\subsection*{How does a weaker dispersant shift the salt limit for alumina redeposition?}

An alumina particle of radius $R=50$\,nm approaches tungsten oxide in a cleaning bath at 298\,K. In my model an anionic dispersant makes both surfaces negative. The bath holds 60\,mol\,m$^{-3}$ of a 1:1 salt. I assume a repulsion coefficient $Z=0.05$\,eV\,nm$^{-1}$, a Hamaker constant $A=0.12$\,eV and a relative permittivity $\varepsilon_r=80$.

What happens to the critical salt concentration and to the barrier if I change one thing at a time?
\begin{itemize}
\item[(a)] Dispersant is lost and $Z$ falls to 0.75 of its value.
\item[(b)] $A$ rises to 1.25 of its value.
\item[(c)] The particle radius doubles.
\end{itemize}

\subsection*{Answer}

Take the energy as zero at infinite separation. For a gap $h\ll R$ and inverse screening length $\kappa$, the model is
\begin{equation}
V(h)=R\left[Z e^{-\kappa h}-\frac{A}{6h}\right],\qquad A>0,\quad Z>0,
\end{equation}
with $Z$ and $A$ independent of salt.

\textbf{Reasoning first.} Lowering $Z$ or raising $A$ lowers $V$ at every gap. The barrier top therefore drops, and less salt suffices to bring it to zero. Doubling $R$ doubles $V$ everywhere, so the top doubles but the salt concentration at which it vanishes stays put.

\textbf{The threshold.} Set $x=\kappa h$ and define
\begin{equation}
\kappa_c=\frac{6Z}{eA},\qquad s=\frac{\kappa}{\kappa_c},
\end{equation}
where $e$ is the base of natural logarithms. Then
\begin{equation}
V=\frac{RZ}{x}\left[x e^{-x}-\frac{s}{e}\right].
\end{equation}
The largest value of $xe^{-x}$ is $1/e$, at $x=1$. Positive energies thus exist for $s<1$, and the top touches zero at $\kappa=\kappa_c$, $\kappa h=1$.

A top below zero can still be a barrier, because the particle may first settle in an outer minimum. The slope is
\begin{equation}
\frac{dV}{dx}=\frac{RZ}{x^2}\left[\frac{s}{e}-x^2e^{-x}\right].
\end{equation}
Since $x^2e^{-x}$ peaks at $4/e^2$, at $x=2$, the approach is free of repulsive force everywhere when $s\ge 4/e$. That is the condition for barrier-free redeposition in this model. For $s<4/e$ the slope vanishes twice: the smaller root $x_t$ is the top, the larger one the outer minimum.

\textbf{From screening to salt.} With elementary charge $q$ and molar concentration $c$ of the 1:1 salt, $\kappa^2=2N_Aq^2c/(\varepsilon_r\varepsilon_0k_BT)$. Hence
\begin{equation}
c_c=\frac{\varepsilon_r\varepsilon_0k_BT}{2N_Aq^2}\left(\frac{6Z}{eA}\right)^2,\qquad
c_{\rm free}=\frac{16}{e^2}\,c_c .
\end{equation}
So $c_c\propto(Z/A)^2$: change (a) multiplies it by 0.562, change (b) by 0.640, and change (c) by 1.

\textbf{The numbers.} The top at the bath's salt concentration is
\begin{equation}
V_t=RZ\left[e^{-x_t}-\frac{s}{e\,x_t}\right],\qquad x_t^2e^{-x_t}=\frac{s}{e},\quad x_t<2 .
\end{equation}

\begin{tabular}{lccc}
Case & $c_c$ (mol\,m$^{-3}$) & $c_{\rm free}$ (mol\,m$^{-3}$) & $V_t$ (meV)\\
\hline
Start & 79.7 & 173 & $130$\\
(a) lower $Z$ & 44.8 & 97.1 & $-100$\\
(b) higher $A$ & 51.0 & 110 & $-74.4$\\
(c) double $R$ & 79.7 & 173 & $261$
\end{tabular}

Changes (a) and (b) each push the top below the energy of the separated particle. Neither makes redeposition barrier-free, since the bath's salt concentration remains below $c_{\rm free}$. Change (c) keeps the top positive and doubles its height.

The plot below shows the barrier top $V_t$ against salt concentration for the four cases, with $T=298$\,K and $\varepsilon_r=80$ fixed and, apart from the change named, $R=50$\,nm, $Z=0.05$\,eV\,nm$^{-1}$ and $A=0.12$\,eV. Each curve crosses zero at its $c_c$: changes (a) and (b) move the crossing below the bath's salt concentration, while the curve for (c) is steeper but crosses at the same point as the starting case.

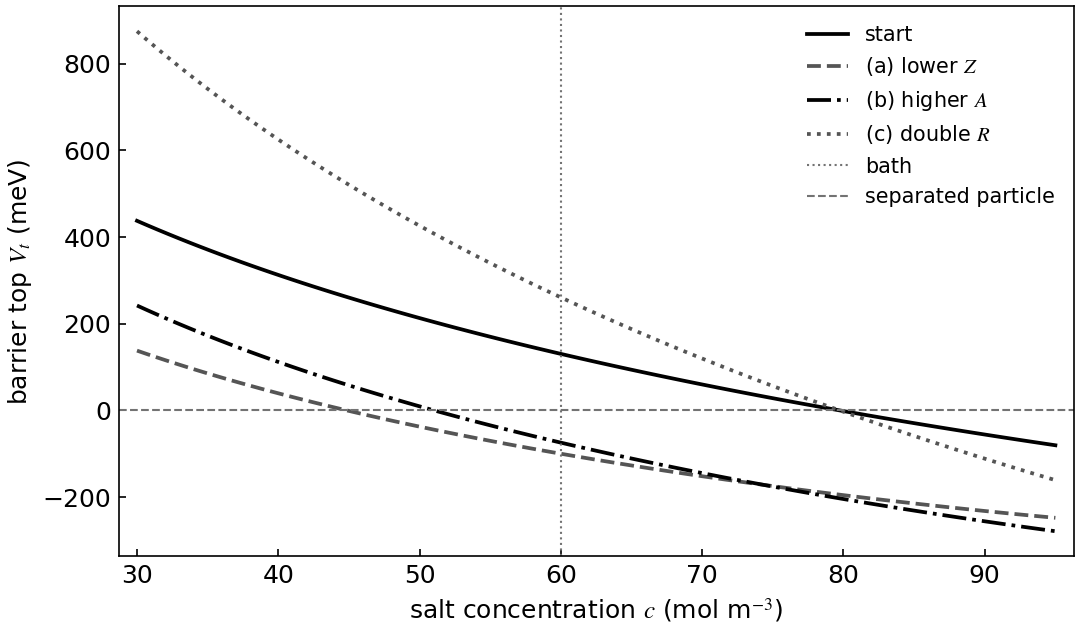

